\section*{The gap around a particle under a clamped wafer}

\textbf{Lecturer.} A thin, initially flat, isotropic plate of thickness $h$ and bending rigidity $B$ lies on a flat rigid chuck, without friction or adhesion. A rigid particle of height $H$ and no lateral extent sits between the two at $r=0$, where $r$ is the distance along the chuck. A uniform pressure difference $P$ pushes the plate down. We want the radius $a$ of the gap and the upward deflection $w$, which must obey $w(0)=H$ and $w\ge 0$.

\textbf{Student.} Why should the lifted part still feel $P$? If air enters the gap, the pressure difference is lost there.

\textbf{Lecturer.} We take as a premise that the gap stays connected to the vacuum. The plate extends beyond the gap, and its weight is left out. We use Kirchhoff's linear plate theory with $H\ll h\ll a$: strains are small, normals to the midplane stay straight and normal to it, both faces share the deflection $w$, and there is no membrane force. The bending energy plus the potential energy of the pressure is then
\begin{equation}\label{eq:energy}
U=\int\left[\frac{B}{2}\,(\nabla^2w)^2+Pw\right]dA .
\end{equation}
The bending energy also contains a term proportional to $w_{xx}w_{yy}-w_{xy}^2$, where subscripts denote derivatives. That term is a divergence, and it integrates to zero when the plate is flat outside a bounded region. Varying $U$ shows that $B\nabla^4w$ equals the net upward load per unit area.

\subsection*{Problem 1. The shapes that the plate equation allows}

Find the axisymmetric deflections in $0<r<a$, and express the force $F$ exerted by the particle through their coefficients.

\paragraph{Solution.}
\textbf{Lecturer.} In the gap the pressure is the sole load, so $B\nabla^4w=-P$, with $\nabla^2w=w''+w'/r$. Since $\nabla^4r^4=64$, the general solution is
\begin{equation}\label{eq:general}
w=-\frac{Pr^4}{64B}+c_0+c_1r^2+c_2r^2\ln\frac{r}{a}+c_3\ln\frac{r}{a}.
\end{equation}
A finite height at the centre requires $c_3=0$.

\textbf{Student.} Then $c_2$ should go too. The curvature of $r^2\ln(r/a)$ diverges at the centre.

\textbf{Lecturer.} It diverges as $\ln r$, and $\int r\ln^2(r/a)\,dr$ converges at $r=0$, so the energy is finite. That term carries the force. By the divergence theorem, the net upward load inside a circle of radius $r$ is $2\pi rB\,d(\nabla^2w)/dr$. With $\nabla^2[r^2\ln(r/a)]=4\ln(r/a)+4$, this load is
\begin{equation}\label{eq:flux}
2\pi rB\,\frac{d}{dr}\nabla^2w=8\pi Bc_2-\pi Pr^2 .
\end{equation}
The second term is the pressure on the disc. The first survives as $r\to0$, so it is the force of the particle: $F=8\pi Bc_2$.

\subsection*{Problem 2. The shape for a trial radius}

Join the solution to the flat plate at a trial radius $a$. For which radii does the plate stay out of the chuck?

\paragraph{Solution.}
\textbf{Lecturer.} A kink would have infinite bending energy, so $w(a)=w'(a)=0$. Define
\begin{equation}\label{eq:lambda}
s=\frac{r}{a},\qquad \lambda=\frac{Pa^4}{64BH}.
\end{equation}
In Eq.~\eqref{eq:general}, the condition $w(0)=H$ gives $c_0=H$. Next, $w(a)=0$ gives $c_1a^2=(\lambda-1)H$, and $w'(a)=0$ gives $c_2a^2=2(1+\lambda)H$. Collecting terms,
\begin{equation}\label{eq:family}
w=H\left[(1-\lambda)\,g(s)+\lambda f(s)\right],\qquad F=\frac{16\pi BH(1+\lambda)}{a^2},
\end{equation}
where
\begin{equation}\label{eq:fg}
g(s)=1-s^2+2s^2\ln s,\qquad f(s)=1-s^4+4s^2\ln s .
\end{equation}

\textbf{Student.} Three conditions have fixed three constants, and $a$ is still free. So any radius will do.

\textbf{Lecturer.} We have not used $w\ge0$. The curvature just inside the edge is
\begin{equation}\label{eq:edge}
w''(a)=\frac{4H}{a^2}\,(1-\lambda).
\end{equation}
For $\lambda>1$ it is negative. As the height and slope vanish at the edge, the plate would then dip into the chuck, so these radii are forbidden. For $\lambda\le1$ look at the derivatives
\begin{equation}\label{eq:slopes}
g'(s)=4s\ln s,\qquad f'(s)=4s\,(1-s^2+2\ln s).
\end{equation}
Both are negative in $0<s<1$, the second because $\ln x<x-1$ for $x=s^2\ne1$. Both $g$ and $f$ therefore fall from 1 at the centre to 0 at the edge. Their weights in Eq.~\eqref{eq:family} are non-negative, so every radius with $\lambda\le1$ is allowed.

\subsection*{Problem 3. The radius that the plate chooses}

Minimise the energy over the allowed radii, and find the gap radius and profile.

\paragraph{Solution.}
\textbf{Lecturer.} Equation~\eqref{eq:family} gives
\begin{equation}
\nabla^2w=\frac{4H}{a^2}\left[1+3\lambda-4\lambda s^2+2(1+\lambda)\ln s\right].
\end{equation}
Insert this and $w$ in Eq.~\eqref{eq:energy}, with $dA=2\pi a^2s\,ds$ and $\int_0^1s^n(\ln s)^k\,ds=(-1)^kk!/(n+1)^{k+1}$. In units of $8\pi BH^2/a^2$, the bending part is $1+\lambda^2/3$ and the pressure part is $2\lambda-2\lambda^2/3$. Their sum gives
\begin{equation}\label{eq:Ua}
U(a)=\frac{8\pi BH^2}{a^2}\left(1+2\lambda-\frac{\lambda^2}{3}\right).
\end{equation}
Since $\lambda\propto a^4$, the three terms vary as $a^{-2}$, $a^2$ and $a^6$, and
\begin{equation}\label{eq:dU}
\frac{dU}{da}=-\frac{16\pi BH^2}{a^3}\,(1-\lambda)^2 .
\end{equation}

\textbf{Student.} That vanishes at $\lambda=1$ without changing sign. You have found an inflection, and the energy keeps falling beyond it.

\textbf{Lecturer.} Beyond it the shapes pass through the chuck. The energy falls throughout the allowed range, so its least allowed value lies at the end of that range, $\lambda=1$. Equations~\eqref{eq:lambda} and \eqref{eq:family} then give
\begin{equation}\label{eq:radius}
a=\left(\frac{64BH}{P}\right)^{1/4}
\end{equation}
and
\begin{equation}\label{eq:profile}
w(r)=H\left[1-s^4+4s^2\ln s\right],\qquad s=\frac{r}{a}\le1,
\end{equation}
with $w=0$ outside. By Eq.~\eqref{eq:edge} the curvature now vanishes at the edge along with the slope, so the bending moment is zero there. Because $f'''(1)=-16$, the gap closes as a cube, $w\simeq\tfrac{8}{3}H(1-s)^3$ for $s\to1$.

Compare the chosen profile, $\lambda=1$, with the shapes of Eq.~\eqref{eq:family} for a smaller and a larger trial radius at the same $B$, $P$ and $H$, each plotted against its own $s=r/a$. For $\lambda=1/4$ the plate meets the chuck with positive curvature, while for $\lambda=3$ it passes through the chuck and reaches the edge from below. The chosen profile lands with zero curvature, on the boundary between the allowed and the forbidden shapes.

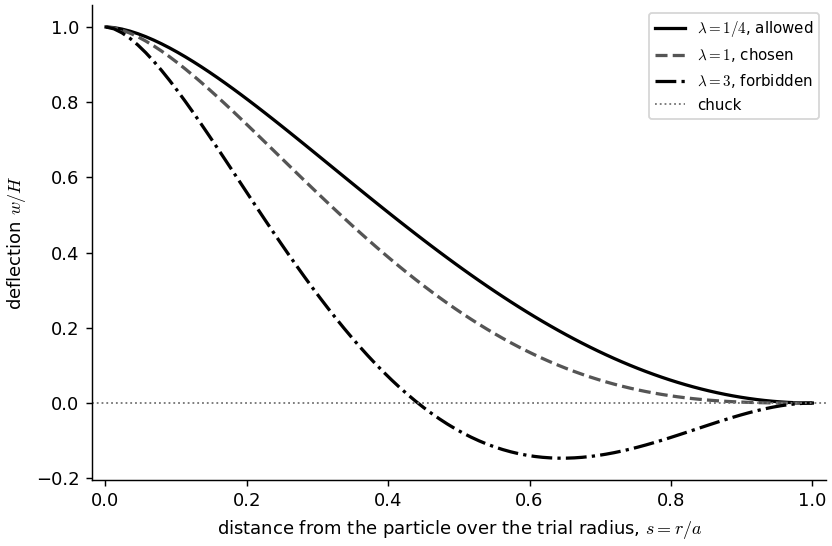

\subsection*{Problem 4. The forces, and why the gap is round}

Find the forces that hold up the lifted disc, and show that no other shape, round or not, has a lower energy.

\paragraph{Solution.}
\textbf{Student.} The pressure on the disc adds up to $\pi Pa^2$, and the particle is all that touches its interior. So $F=\pi Pa^2$.

\textbf{Lecturer.} Put $\lambda=1$ in Eq.~\eqref{eq:family} and use Eq.~\eqref{eq:radius}:
\begin{equation}\label{eq:force}
F=\frac{32\pi BH}{a^2}=\frac{\pi Pa^2}{2}=4\pi\sqrt{BPH}.
\end{equation}
The particle carries half of the load. As a check, Eq.~\eqref{eq:Ua} becomes $U=\tfrac{8\pi}{3}\sqrt{BP}\,H^{3/2}$ at this radius, and $dU/dH$ gives the same force.

\textbf{Student.} Then half of the load is unsupported.

\textbf{Lecturer.} It rests on the rim. The enclosed load of Eq.~\eqref{eq:flux} is $-\pi Pa^2/2$ just inside $r=a$, and it is zero just outside, where the plate is flat. The jump is an upward ring force $\pi Pa^2/2$, or $Pa/4$ per unit length. The chuck pushes there, so no adhesion is needed. Outside the ring it supplies the pressure $P$.

\textbf{Student.} You still assumed a circle. An elongated gap might cost less.

\textbf{Lecturer.} Add to Eq.~\eqref{eq:profile} any change $v(x,y)$ of finite energy that vanishes outside a bounded region. Integrate the cross term $B\nabla^2w\,\nabla^2v$ by parts twice, using the continuity of $\nabla^2w$ at the rim. The support forces just found appear as the coefficients of $v$:
\begin{equation}
\begin{split}
U[w+v]-U[w]={}&\frac{B}{2}\int(\nabla^2v)^2\,dA+F\,v(0)\\
&+\frac{Pa}{4}\oint_{r=a}v\,dl+P\int_{r>a}v\,dA .
\end{split}
\end{equation}
The particle requires $v(0)=0$, and the chuck requires $v\ge0$ for $r\ge a$. No term is negative. The first vanishes just when $v$ is harmonic, and a harmonic function that is zero outside a bounded region is zero throughout. The round gap is thus the unique minimum for the isotropic plate.

\subsection*{Problem 5. What the exposure sees}

Let the focal plane stay at the top face of the undisturbed plate, with a focus tolerance $\delta<H$. Find the region that is out of tolerance and the largest lateral displacement of the top face.

\paragraph{Solution.}
\textbf{Lecturer.} The defocus equals $w$. Since $f$ falls monotonically, the tolerance is exceeded inside one circle, of radius $r_\delta$ given by
\begin{equation}\label{eq:focus}
r_\delta=a\,s_\delta,\qquad f(s_\delta)=\frac{\delta}{H}.
\end{equation}

\textbf{Student.} There can be no lateral displacement, because the midplane is not stretched.

\textbf{Lecturer.} The normals tilt. A point at height $z$ above the midplane moves radially by $-z\,w'$, so the top face moves outward by
\begin{equation}
u(r)=-\frac{h}{2}\,w'(r)=-\frac{hH}{2a}\,f'(s).
\end{equation}
A feature printed at its nominal position in this state is misplaced by $-u$ once the plate is flat again. The displacement vanishes at the centre and the rim, and it peaks where
\begin{equation}
f''(s)=12(1-s^2)+8\ln s=0 .
\end{equation}
This function rises from $-\infty$ to a maximum at $s=1/\sqrt3$ and then falls to zero at $s=1$, so it has one interior root. Numerically the root is $s_m=0.244$, where $|f'(s_m)|=1.84$. Hence
\begin{equation}\label{eq:umax}
u_{\max}=\frac{hH}{2a}\,|f'(s_m)| .
\end{equation}

\subsection*{Problem 6. The rigidity of a silicon wafer}

Take a cubic crystal plate with an assumed (001) orientation, and find the rigidity to use for axisymmetric shapes.

\paragraph{Solution.}
\textbf{Student.} A cubic crystal has three elastic constants, $C_{11}$, $C_{12}$ and $C_{44}$. How can one $B$ stand for them?

\textbf{Lecturer.} Lay $x$ and $y$ along the cube axes. In plate theory the normal stress across the thickness is zero, so $\varepsilon_{zz}=-C_{12}(\varepsilon_{xx}+\varepsilon_{yy})/C_{11}$. Eliminating this strain leaves the in-plane stiffnesses
\begin{equation}
Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},
\end{equation}
with $C_{44}$ unchanged. The in-plane strains are $\varepsilon_{ij}=-z\,w_{ij}$. Integrating their energy over the thickness gives, per unit area,
\begin{equation}
\frac{h^3}{24}\left[Q_{11}(w_{xx}^2+w_{yy}^2)+2Q_{12}w_{xx}w_{yy}+4C_{44}w_{xy}^2\right].
\end{equation}
For an axisymmetric shape write $\kappa_1=w''$ and $\kappa_2=w'/r$. At polar angle $\theta$ we have $w_{xx}=\kappa_1\cos^2\theta+\kappa_2\sin^2\theta$, $w_{yy}=\kappa_1\sin^2\theta+\kappa_2\cos^2\theta$ and $w_{xy}=(\kappa_1-\kappa_2)\sin\theta\cos\theta$. The average of the bracket over $\theta$ is
\begin{equation}
\frac{3Q_{11}+Q_{12}+2C_{44}}{4}\,(\kappa_1+\kappa_2)^2-(Q_{11}-Q_{12}+2C_{44})\,\kappa_1\kappa_2 .
\end{equation}
The last term drops out, because $\int\kappa_1\kappa_2\,dA=\pi[w'^2]_0^a=0$. Since $\kappa_1+\kappa_2=\nabla^2w$, comparison with Eq.~\eqref{eq:energy} gives
\begin{equation}\label{eq:B}
B=\frac{h^3}{48}\,(3Q_{11}+Q_{12}+2C_{44}).
\end{equation}

\textbf{Student.} But your proof that the gap is round needed isotropy.

\textbf{Lecturer.} It did, so we add a premise. We model the wafer as the isotropic plate with this $B$, which has the same energy as the crystal plate for every axisymmetric shape that is flat outside a bounded region.

\subsection*{Problem 7. A micrometre particle on a vacuum chuck}

A particle of height $H=1$~$\mu$m lies under a silicon wafer of thickness $h=775$~$\mu$m. Use the compiled values $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa (Oses 2018), an assumed pressure difference $P=80$~kPa and an assumed focus tolerance $\delta=50$~nm. Find the model's gap radius, defocused region, pattern displacement and particle force.

\paragraph{Solution.}
\textbf{Lecturer.} The stiffnesses are $Q_{11}=141$~GPa and $Q_{12}=39.3$~GPa, so Eq.~\eqref{eq:B} gives $B=6.02$~N\,m. From Eq.~\eqref{eq:radius},
\begin{equation}
a=8.33\ \mathrm{mm}.
\end{equation}
The lengths are ordered as we assumed, with $h/H=775$ and $a/h=10.8$.

Equation~\eqref{eq:focus} gives $s_\delta=0.720$, so the wafer is out of focus tolerance over a disc of diameter 12.0~mm. By Eq.~\eqref{eq:umax}, the pattern displacement reaches 85.4~nm, at a distance of 2.03~mm from the particle.

\textbf{Student.} Then pump harder and close the gap.

\textbf{Lecturer.} The radius varies as $P^{-1/4}$, so halving it takes 16 times the pressure. With an assumed ambient pressure of one standard atmosphere, a perfect vacuum still leaves $a=7.85$~mm.

\textbf{Student.} I object to the rigid particle. Equation~\eqref{eq:force} gives $F=8.72$~N. Spread over a disc of diameter $H$, that is a mean stress $4F/(\pi H^2)$ of 67 times $C_{11}$. Such a contact cannot have small strains.

\textbf{Lecturer.} Correct: a contact that narrow cannot carry this force within small-strain elasticity, so these numbers belong to the model with an ideal rigid support. The plate calculation depends on the support through $w(0)$ alone. If the particle flattens or sinks in, $H$ in Eqs.~\eqref{eq:radius} and \eqref{eq:profile} is the lift that remains under load. For a point-like support that yields until it carries a force $F$, Eq.~\eqref{eq:force} gives
\begin{equation}
H=\frac{F^2}{16\pi^2BP},\qquad a=\sqrt{\frac{2F}{\pi P}} .
\end{equation}
Yielding lowers $H$, and $a$ varies as $H^{1/4}$. Within this plate model, 8.33~mm is therefore the gap radius when the full 1~$\mu$m of lift remains, and an upper bound on it when the support yields.